Dear colleague,

Once the organic shells are gone, two touching particles in your die-attach paste can grow a neck by surface diffusion alone. The time this takes follows from a short derivation, set out here as a problem with its solution.

PROBLEM

Two equal bare spheres touch at a point at time t = 0. Each has diameter 20 nm, and the temperature is 150 °C. A model metal with isotropic surfaces stands in for the silver. Its assumed parameters are:

surface diffusivity Ds = 10⁻¹⁵ m²/s
thickness of the diffusing surface layer δ = 0.25 nm
surface energy γ = 1 J/m²
atomic volume Ω = 0.02 nm³

(a) Derive the growth law of the neck radius x for x ≪ R, where R is the sphere radius.
(b) Find the time at which x/R = 0.3.
(c) Find the time for the same relative neck between spheres of diameter 100 nm, and the relative neck which that larger pair has at the time found in (b).

SOLUTION

Premises. Atoms move only in the surface layer, so no material leaves the contact plane and the sphere centres stay 2R apart. The grain-boundary energy is set to zero, so the neck profile has no groove. The profile is a circular arc of radius ρ, tangent to both spheres. The atomic flux is linear in the gradient of the chemical potential μ, and the drop in μ between sphere and neck is taken to occur over a surface length ρ on each side. This last choice fixes the numerical coefficient of the law.

Step 1: the neck curvature. Put the contact point at the origin and one sphere centre at height R on the axis. The centre of the arc lies in the contact plane at distance x + ρ from the axis. Tangency requires

(x + ρ)² + R² = (R + ρ)²,

which gives

ρ = x²/[2(R − x)] → x²/(2R) for x ≪ R.

Step 2: the driving force. Measure μ from that of a flat surface and count convex curvature as positive. The sphere has μ = 2γΩ/R. At the neck, the arc is concave and the circumference is convex, so μ = −γΩ(1/ρ − 1/x). The difference is

Δμ = γΩ(1/ρ − 1/x + 2/R) → γΩ/ρ for x ≪ R,

because ρ/x and ρ/R both vanish in that limit.

Step 3: the material supply. The layer contains 1/Ω atoms per volume, and the atomic mobility is Ds/(kB T). The volume crossing unit area of the layer per unit time is therefore Ds Δμ/(kB T ρ). Material arrives from two sides, each through a cross-section 2πxδ. The total volume rate is

dV/dt = 4πxδ Ds γΩ/(kB T ρ²).

It is convenient to define

B = Ds δ γ Ω/(kB T).

Its unit is (m²/s)(m)(J/m²)(m³)/J = m⁴/s. With ρ = x²/(2R), the supply becomes

dV/dt = 4πxB/ρ² = 16πBR²/x³.

Step 4: the volume to be filled. At distance r from the axis, the gap between the spheres is r²/R to leading order. Filling it out to r = x takes

V = ∫₀ˣ 2πr (r²/R) dr = πx⁴/(2R).

The remaining sliver under the arc has a volume of order xρ², or x⁵/R². It is smaller than V by a factor of order x/R and drops out at leading order. Hence dV/dt = (2πx³/R) dx/dt.

Step 5: the growth law. Equating supply and demand gives

dx/dt = 8BR³/x⁶.

Integration from x = 0 at t = 0 gives x⁷ = 56BR³t, or

(x/R)⁷ = 56 Ds δ γ Ω t/(kB T R⁴).

This answers (a). At fixed temperature and material parameters, equal relative necks take a time proportional to R⁴.

Step 6: the small pair. The radius is R = 10 nm and the absolute temperature is T = 423.15 K. The transport coefficient is

B = (10⁻¹⁵ m²/s)(0.25 nm)(1 J/m²)(0.02 nm³)/(kB × 423.15 K)
= 8.56 × 10⁻³⁴ m⁴/s.

Solving the growth law for time,

t = (x/R)⁷ R⁴/(56B)
= (0.3)⁷ (10 nm)⁴/(56 × 8.56 × 10⁻³⁴ m⁴/s)
= 4.56 × 10⁻⁵ s.

This answers (b). The neck radius is then x = 3 nm, and the arc radius is ρ = 0.450 nm.

Step 7: the large pair. The radius grows by a factor 5, so the time grows by the fourth power of that factor, 625. The same relative neck takes

t = 0.0285 s.

At the earlier time found in (b), the larger pair has

x/R = 0.3 × (R₁/R₂)^(4/7) = 0.120,

where R₁ and R₂ are the radii of the small and large spheres. Its neck radius is 5.98 nm. This is larger in nanometres than the neck of the small pair, although it is smaller relative to the sphere. The growth law shows why: at equal times x is proportional to R^(3/7), while x/R is proportional to R^(−4/7). This completes (c).

The relative neck x/R is varied in the plot, which shows the time the growth law gives for sphere diameters of 20 nm (small pair) and 100 nm (large pair), with B fixed at 8.56 × 10⁻³⁴ m⁴/s. At every relative neck the large pair takes 625 times as long. The horizontal line marks the time found in (b), at which the small pair has reached x/R = 0.3 and the large pair only 0.120.

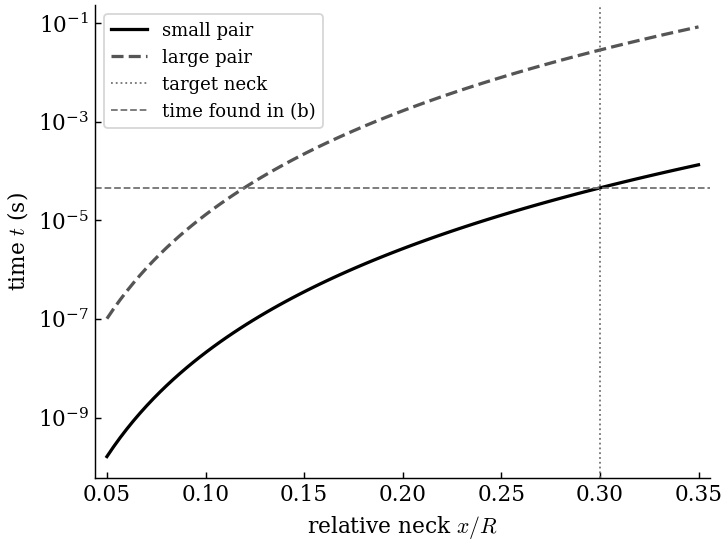

WHAT THE NUMBERS ASSUME

These times belong to the model metal. Since t is proportional to 1/Ds, a diffusivity ten times smaller makes each time ten times longer.

The small pair also stretches three premises, and the derivation shows by how much.

First, the arc radius should exceed the layer thickness if the layer is to follow the arc. The condition ρ > δ means x/R > √(2δ/R), which is 0.224 for the small pair. The target neck meets it, but the earliest growth does not. Because time varies as the seventh power of x, the stage with ρ < δ takes a fraction 0.128 of the calculated time.

Second, x/R = 0.3 is not very small. At that neck, using the full tangent-circle radius from Step 1 in the supply rate of Step 3 multiplies the rate by (1 − x/R)² = 0.490. The result in (b) is therefore a leading-order estimate.

Third, the driving force at the target neck is γΩ/ρ = 7.61 kB T. The linear flux law is thus an assumption about the model here, since the drop in chemical potential exceeds the thermal energy.

For your time series, plot log x against log t at fixed temperature and particle size. Under the premises above the slope is 1/7, so doubling the neck radius takes 2⁷ = 128 times as long.